REMANENCE OF A PINCHED LOOP WITH GAUSSIAN INTERNAL BIAS

1. Two hysterons

Take a model ferroelectric memory-oxide capacitor made of independent square hysterons. They share one coercive field E_c and carry equal shares of the saturation polarisation P_s. Each has its own fixed internal bias b, which adds to the applied field E. The switching rules are:

E + b > E_c: the hysteron points up.
E + b < −E_c: it points down.
Between these limits: it keeps its state.

Polarisation means the switchable part, and thermal switching is left out. The remanence P_r is the polarisation at E = 0 after positive saturation. Write R = P_r/P_s.

The smallest model has two hysterons, with biases +m and −m. Its assumed parameters are E_c = 0.1 V/nm and m = 0.15 V/nm.

Pause and predict: both hysterons have been driven up, and the field is now lowered to zero. Which of them is still up?

A hysteron turns down when E falls below −E_c − b. On the falling branch this gives:

bias −m: down at E = m − E_c = 0.0500 V/nm
bias +m: down at E = −m − E_c = −0.250 V/nm

The first field is positive, so the hysteron with bias −m has turned down before the field reaches zero. The other is still up. The two cancel, and R = 0.

On the rising branch a hysteron turns up when E exceeds E_c − b:

bias +m: up at E = E_c − m = −0.0500 V/nm
bias −m: up at E = E_c + m = 0.250 V/nm

Define the opening D(E) as the falling-branch polarisation minus the rising-branch polarisation, divided by P_s. Each hysteron contributes 1 to D while |E + b| < E_c, and 0 elsewhere. For m > E_c, D therefore vanishes for |E| < m − E_c and equals 1 at E = ±m. The loop is pinched: two subloops are joined by a closed waist.

Pause and predict: what happens to R if m drops to an assumed 0.05 V/nm?

Now m < E_c, and the hysteron with bias −m turns down at m − E_c = −0.0500 V/nm, which is negative. Both hysterons are up at zero field, so R = 1. In closed form:

R = 0 for m > E_c
R = 1 for m < E_c

2. From two biases to a distribution

Let many hysterons have a bias density f(b) that is even in b. After positive saturation, those with b < −E_c are down at E = 0 and the rest are up. Hence

R = 1 − 2 Prob(b < −E_c) = Prob(|b| < E_c).

The last step uses the evenness of f. The two-hysteron result is this rule applied to two sharp biases.

Now spread each sharp bias into a Gaussian of standard deviation s. With g(x) = exp(−x²/(2s²))/(s√(2π)),

f(b) = ½[g(b − m) + g(b + m)].

Saturation now means the limit of a large applied field, because the Gaussian tails have no end. Integrating f from −E_c to E_c gives

R = ½{erf[(E_c + m)/(s√2)] + erf[(E_c − m)/(s√2)]}.

Check both ends. For s → 0 the error functions tend to ±1, and the two-hysteron values return. For m = 0 the two Gaussians merge into one of zero mean, and

R = erf[E_c/(s√2)].

3. Is the single-Gaussian loop pinched?

Pause and predict: for m = 0 and a large s, R is small. Does the loop then have a waist at zero field?

A hysteron adds to the opening while |E + b| < E_c, so

D(E) = 2 ∫ f(b) db, from b = −E_c − E to b = E_c − E.

For m = 0 its slope is

D′(E) = 2[g(E_c + E) − g(E_c − E)].

For E > 0 we have |E_c − E| < E_c + E, so D′ is negative. By symmetry D′ is positive for E < 0. The loop is widest at zero field for every s. One zero-mean Gaussian lowers the remanence without pinching the loop; the waist comes from the two separated bias populations.

For any smooth even f, D′(0) = 0 and

D″(0) = 2[f′(E_c) − f′(−E_c)] = 4f′(E_c).

Call the loop pinched when D has a minimum at E = 0 with D″(0) > 0. The test is then f′(E_c) > 0: the bias density must still be rising at b = E_c.

4. Does narrowing s wake the loop up?

Let wake-up mean a rise of R during field cycling.

Pause and predict: keep m > E_c fixed and make s smaller. Does R rise or fall?

The Gaussian obeys ∂g/∂s = s ∂²g/∂b². Integrating this from −E_c to E_c gives

∂R/∂s = s[f′(E_c) − f′(−E_c)] = 2s f′(E_c) = ½ s D″(0).

The sign that makes a waist is also the sign that makes R fall as s shrinks. Narrowing s therefore lowers the remanence of a pinched loop. For m = 0, f′(E_c) < 0, and narrowing raises R.

The separation m acts differently:

∂R/∂m = g(E_c + m) − g(E_c − m) < 0 for m > 0.

Bringing the two populations together raises R at any s. Within this model, a pinched loop wakes up when m falls.

5. Numbers

All widths s below are assumed.

Pinched pair, m = 0.15 V/nm:
s = 0.03 V/nm gives R = 0.0478
s = 0.015 V/nm gives R = 4.29 × 10⁻⁴

Closer pair, m = 0.05 V/nm:
s = 0.03 V/nm gives R = 0.952

Single Gaussian, m = 0:
s = 0.1 V/nm gives R = 0.683
s = 0.05 V/nm gives R = 0.954

Compare the first and third cases with the two-hysteron values 0 and 1. The spread moves them to 0.0478 and 0.952. In the first case the opening is 0.0956 at E = 0 and 0.999 at E = m, so the waist survives the spread.

6. Try it yourself

For m > E_c, how wide may each population be before the waist disappears?

Differentiate f at b = E_c:

f′(E_c) = [(m − E_c) g(m − E_c) − (m + E_c) g(m + E_c)]/(2s²).

The ratio g(m + E_c)/g(m − E_c) equals exp(−2mE_c/s²). The bracket is positive when

(m − E_c)/(m + E_c) > exp(−2mE_c/s²),

which means s < s*, with

s* = √{2mE_c / ln[(m + E_c)/(m − E_c)]}.

For m = 0.15 V/nm this is s* = 0.137 V/nm. Since ∂R/∂s changes sign there, R has its maximum over s at s*. Narrowing from above s* raises R; once s is below s*, the loop is pinched and further narrowing lowers R.

For m ≤ E_c the bracket is negative at every s, so there is no waist at zero field. Lowering m from above E_c to below it thus removes the waist and raises the remanence together.

The plot below shows R against s for three values of m, with E_c = 0.1 V/nm held fixed. Read from right to left, as s narrows, the curve for m = 0.15 V/nm rises to its maximum at s* and then drops towards zero. The curves for m = 0.05 V/nm and m = 0 have no such turning point and rise all the way towards 1.

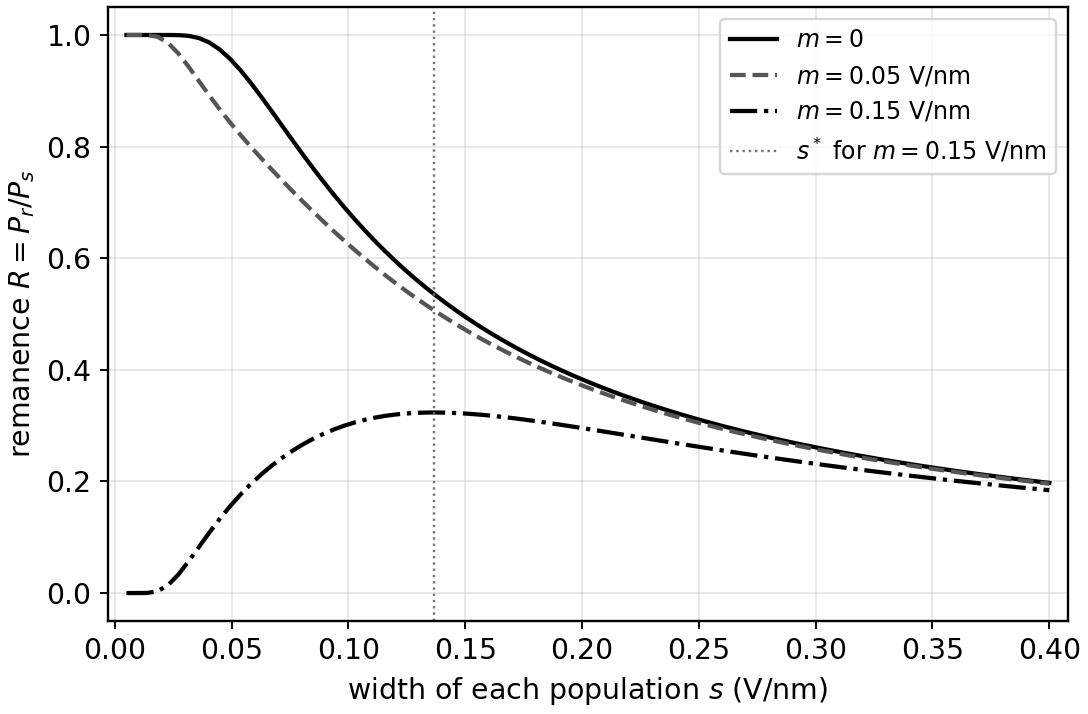

